Closed removal rate with transport, reaction and abrasion

An oxidant in a polishing slurry crosses the liquid next to a metal, turns metal into a surface film, and the film is abraded away. In a steady state the three steps carry one common flux r. This page derives r from the bulk concentration of the oxidant and three rate coefficients. The result is the smaller root of

r² − r·(kₘ·Cb + k₂ + kₘ·k₂/k₁) + kₘ·k₂·Cb = 0,

and for fast reaction, k₁ → ∞, this root tends to the smaller of kₘ·Cb and k₂.

1. Symbols and premises

All fluxes are counted in moles of oxidant per unit area of wafer and unit time. The film is counted in the same currency: an amount of film equals the amount of oxidant that was consumed to make it. The two-letter symbols Cb and Cs each stand for one quantity.

Cb: oxidant concentration in the bulk slurry, mol/m³
Cs: oxidant concentration in the liquid at the metal surface, mol/m³
kₘ: mass-transfer coefficient, m/s
k₁: rate coefficient of oxidation on bare metal, m/s
k₂: abrasion flux from a fully covered surface, mol/(m² s)
θ: fraction of the surface covered by film, between 0 and 1
Γ: oxidant equivalents held in the film at full coverage, mol/m²
r: steady oxidant flux, mol/(m² s)
ν: moles of oxidant consumed per mole of metal oxidised
Vₘ: molar volume of the metal, m³/mol
v: thickness of metal removed per unit time, m/s

The coefficients Cb, kₘ, k₁, k₂, Γ, ν and Vₘ are positive and finite. The premises are as follows.

(a) The surface is uniform, so one value of Cs and one value of θ describe it.

(b) The supply of oxidant is linear in the concentration difference: supply = kₘ·(Cb − Cs). The coefficient kₘ does not depend on the flux, and no oxidant is consumed between the bulk and the surface.

(c) Oxidation takes place on the bare fraction 1 − θ and is first order in Cs: oxidation flux = k₁·Cs·(1 − θ). The reverse reaction is left out of the model, and covered metal does not react.

(d) Abrasion strips film in proportion to the covered fraction: abrasion flux = k₂·θ. Stripping exposes bare metal. Bare metal is not abraded, and the film does not dissolve.

(e) Supply, oxidation and abrasion have reached a steady state.

2. The surface law

The film grows by oxidation and shrinks by abrasion. Its balance per unit area is

Γ·dθ/dt = k₁·Cs·(1 − θ) − k₂·θ.     (1)

In the steady state the left side vanishes. Collecting the terms in θ gives k₁·Cs = (k₁·Cs + k₂)·θ, and therefore

θ = k₁·Cs/(k₂ + k₁·Cs).     (2)

This coverage is approached from any starting value when Cs is held fixed. To see this, let δ be the difference between θ and its steady value. Equation (1) is linear in θ, so subtracting the steady balance leaves Γ·dδ/dt = −(k₁·Cs + k₂)·δ. The deviation δ decays exponentially, with time constant Γ/(k₁·Cs + k₂).

The steady flux through the film equals the abrasion flux k₂·θ. With (2) this is

r = k₁·k₂·Cs/(k₂ + k₁·Cs).     (3)

For Cs > 0 the reciprocal of (3) reads 1/r = 1/(k₁·Cs) + 1/k₂. Oxidation and abrasion thus act in series: a patch of metal is first oxidised and then stripped, and the mean times of the two stages add.

3. Eliminating the surface concentration

In the steady state oxidant does not accumulate at the surface. The supply equals the flux consumed:

r = kₘ·(Cb − Cs).     (4)

Solving (4) for the surface concentration gives

Cs = Cb − r/kₘ.     (5)

For Cs ≥ 0 the denominator in (3) is positive, so multiplying by it neither loses nor adds an admissible solution:

r·(k₂ + k₁·Cs) = k₁·k₂·Cs.

Inserting (5) on both sides gives

r·k₂ + k₁·Cb·r − k₁·r²/kₘ = k₁·k₂·Cb − k₁·k₂·r/kₘ.

Multiplying by kₘ/k₁ gives

kₘ·k₂·r/k₁ + kₘ·Cb·r − r² = kₘ·k₂·Cb − k₂·r.

Moving all terms to one side gives the quadratic

r² − r·(kₘ·Cb + k₂ + kₘ·k₂/k₁) + kₘ·k₂·Cb = 0.     (6)

Three fluxes make its structure visible:

A = kₘ·Cb, the largest supply, reached when Cs = 0;
B = k₂, the largest abrasion flux, reached when θ = 1;
D = kₘ·k₂/k₁, which measures how slow the reaction is.

Each has the unit mol/(m² s). In these terms (6) reads r² − (A + B + D)·r + A·B = 0, or, after the term D·r is moved to the right,

(A − r)·(B − r) = D·r.     (7)

4. Which root is the flux

The discriminant of the quadratic is

(A + B + D)² − 4·A·B = (A − B)² + 2·D·(A + B) + D².     (8)

Every term on the right is non-negative and D² is positive. The two roots are therefore real and distinct. Their product A·B and their sum A + B + D are positive, so both roots are positive.

Let P(r) denote the left side of (6). At r = A it has the value

P(A) = A² − (A + B + D)·A + A·B = −A·D < 0.

In the same way P(B) = −B·D < 0. An upward-opening parabola is negative between its roots and nowhere else. Both A and B therefore lie strictly between the two roots: the smaller root is below min(A, B), and the larger root is above max(A, B).

The larger root exceeds A = kₘ·Cb, and (5) would give it a negative surface concentration. It is rejected. The smaller root satisfies 0 < r < A, which by (5) means 0 < Cs < Cb. It also satisfies r < B, which means 0 < θ < 1 because θ = r/k₂. The smaller root meets every physical condition, and the steady state is unique.

5. The closed removal rate

With the abbreviation S = A + B + D the smaller root is

r = [S − √(S² − 4·A·B)]/2.     (9)

Multiplying numerator and denominator by S + √(S² − 4·A·B) turns the numerator into 4·A·B and gives the equivalent form

r = 2·A·B/[S + √(S² − 4·A·B)].     (10)

Form (10) contains no difference of two nearly equal numbers when 4·A·B is small compared with S².

Removing one mole of metal takes ν moles of oxidant and removes the volume Vₘ. The flux r therefore removes r/ν moles of metal per unit area and time, and the thickness removed per unit time is

v = Vₘ·r/ν.     (11)

6. Limits

Fast reaction. Let k₁ → ∞ with kₘ, k₂ and Cb fixed. Then D → 0, and (8) tends to (A − B)². Since the square root is continuous, (9) gives

r → (A + B − |A − B|)/2 = min(A, B) = min(kₘ·Cb, k₂).     (12)

The way the limit is approached follows from (7). Write m for the smaller and M for the larger of A and B, and suppose first that m < M. Equation (7) gives m − r = D·r/(M − r). Since r < m, the right side is smaller than D·m/(M − m), so

0 < m − r < D·m/(M − m).     (13)

As D → 0 the ratio of the shortfall m − r to this bound tends to 1. The shortfall then decreases as 1/k₁. If instead A = B, equation (7) becomes (A − r)² = D·r, so A − r = √(D·r), and the ratio of the shortfall to √(D·A) tends to 1. At the crossover between supply and abrasion the shortfall therefore decreases as 1/√k₁, which is slower.

The surface state in this limit depends on which flux is smaller. If A < B, then r → A, the surface concentration tends to zero and the coverage tends to A/B. If B < A, then r → B, the coverage tends to 1 and the surface concentration tends to (A − B)/kₘ.

Fast transport. Let kₘ → ∞ with k₁, k₂ and Cb fixed. The flux stays below k₂, so r/kₘ → 0 and Cs → Cb by (5). The surface law (3) then gives

r → k₁·k₂·Cb/(k₂ + k₁·Cb).     (14)

Fast abrasion. Let k₂ → ∞ with kₘ, k₁ and Cb fixed. The flux stays below kₘ·Cb, so θ = r/k₂ → 0. The surface is then bare, r = k₁·Cs holds in the limit, and with (5)

r → Cb/(1/kₘ + 1/k₁).     (15)

Transport and reaction remain as two resistances in series.

7. How the three steps share control

The steady oxidation flux is r = k₁·Cs·(1 − θ), so Cs = r/[k₁·(1 − θ)]. Adding the concentration drop r/kₘ across the liquid gives

Cb = r/kₘ + r/[k₁·(1 − θ)], with θ = r/k₂.     (16)

Because 1 − θ < 1, the second term exceeds r/k₁. Hence r < Cb/(1/kₘ + 1/k₁): at finite k₂ the flux lies below the fast-abrasion limit (15).

Differentiating the right side of (16) with respect to r at fixed coefficients gives

H = 1/kₘ + 1/[k₁·(1 − θ)²].     (17)

Define the sensitivity e of the flux to a coefficient k as e = ∂ln r/∂ln k, with Cb and the other two coefficients fixed. Since Cb is fixed, the change of the right side of (16) caused by k must be cancelled by the change caused by r. This gives

eₘ = 1/(kₘ·H),     (18)
e₁ = 1/[k₁·(1 − θ)·H],     (19)
e₂ = θ/[k₁·(1 − θ)²·H].     (20)

In (20) the factor θ comes from the derivative of 1 − r/k₂ with respect to ln k₂, which equals r/k₂ = θ. All three sensitivities are positive. The sum of (19) and (20) is [(1 − θ) + θ]/[k₁·(1 − θ)²·H] = 1/[k₁·(1 − θ)²·H], and with (18) and (17)

eₘ + e₁ + e₂ = 1.     (21)

Each sensitivity is therefore the share of control held by one step.

Down-force enters through one further premise: k₂ = κ·p·V, where p is the pressure on the wafer, V is the sliding speed and κ is a constant, while kₘ and k₁ do not depend on p. At fixed V the sensitivity of the removal rate to pressure is then e₂. By (21) it is below 1, so doubling the pressure less than doubles the removal rate. As p → ∞ the coverage tends to zero, e₂ tends to zero, and the removal rate levels off at the value set by (15).

8. Illustration: ruthenium in periodate slurry at high down-force

The illustration treats a model ruthenium film in a model periodate slurry. The given conditions are a periodate concentration Cb = 20 mol/m³, a pressure p = 35 kPa and a sliding speed V = 1 m/s. The assumed film-forming reaction is

Ru + 2 IO₄⁻ → RuO₂ + 2 IO₃⁻,

which sets ν = 2. The other assumed parameters are

kₘ = 2 × 10⁻⁵ m/s,
k₁ = 4 × 10⁻⁵ m/s,
κ = 2 × 10⁻⁸ mol/J,
Vₘ = 8 cm³/mol.

The results below belong to this model.

The pressure law gives k₂ = κ·p·V = 7.00 × 10⁻⁴ mol/(m² s). The three fluxes of section 3 are

A = 4.00 × 10⁻⁴ mol/(m² s),
B = 7.00 × 10⁻⁴ mol/(m² s),
D = 3.50 × 10⁻⁴ mol/(m² s).

Here A < B: the pad can strip more film than the largest supply of oxidant could create. Equation (10) gives

r = 2.29 × 10⁻⁴ mol/(m² s).

By (5) the surface concentration is Cs = 8.53 mol/m³, and the coverage is θ = r/k₂ = 0.328. By (11) the removal rate is v = 0.918 nm/s, which removes 55.1 nm of metal in a given polishing time of 60 s.

The fast-reaction limit (12) would remove 96 nm in the same time. The finite k₁ brings the flux down to a fraction 0.573 of that limit.

The plot below shows the removal rate v against pressure for k₁ = 4 × 10⁻⁵ m/s, for the larger values 4.00 × 10⁻⁴ m/s and 0.00400 m/s, and for the fast-reaction limit (12), with Cb = 20 mol/m³, V = 1 m/s and the other parameters fixed at the values above. The limit has a corner at 20 kPa, where the largest supply equals the largest abrasion flux. As k₁ grows the curves rise towards the limit, and each falls short of it most at the corner.

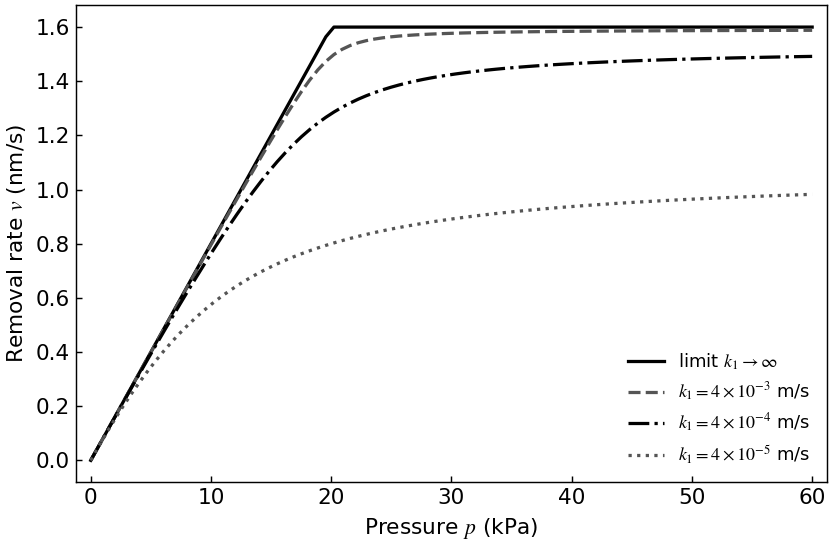

The shares of control from (18) to (20) are eₘ = 0.475 for transport, e₁ = 0.353 for reaction and e₂ = 0.172 for abrasion. Transport holds the largest share and abrasion the smallest. Doubling the pressure at fixed speed doubles k₂, and (10) then gives a removal rate larger by a factor of 1.08. Even unlimited pressure could raise the rate by no more than a factor of 1.16, by (15). In this model at high down-force, a given small relative increase in periodate concentration, whose sensitivity is Cb/(r·H) = eₘ + e₁ = 0.828, raises the removal rate more than the same relative increase in pressure.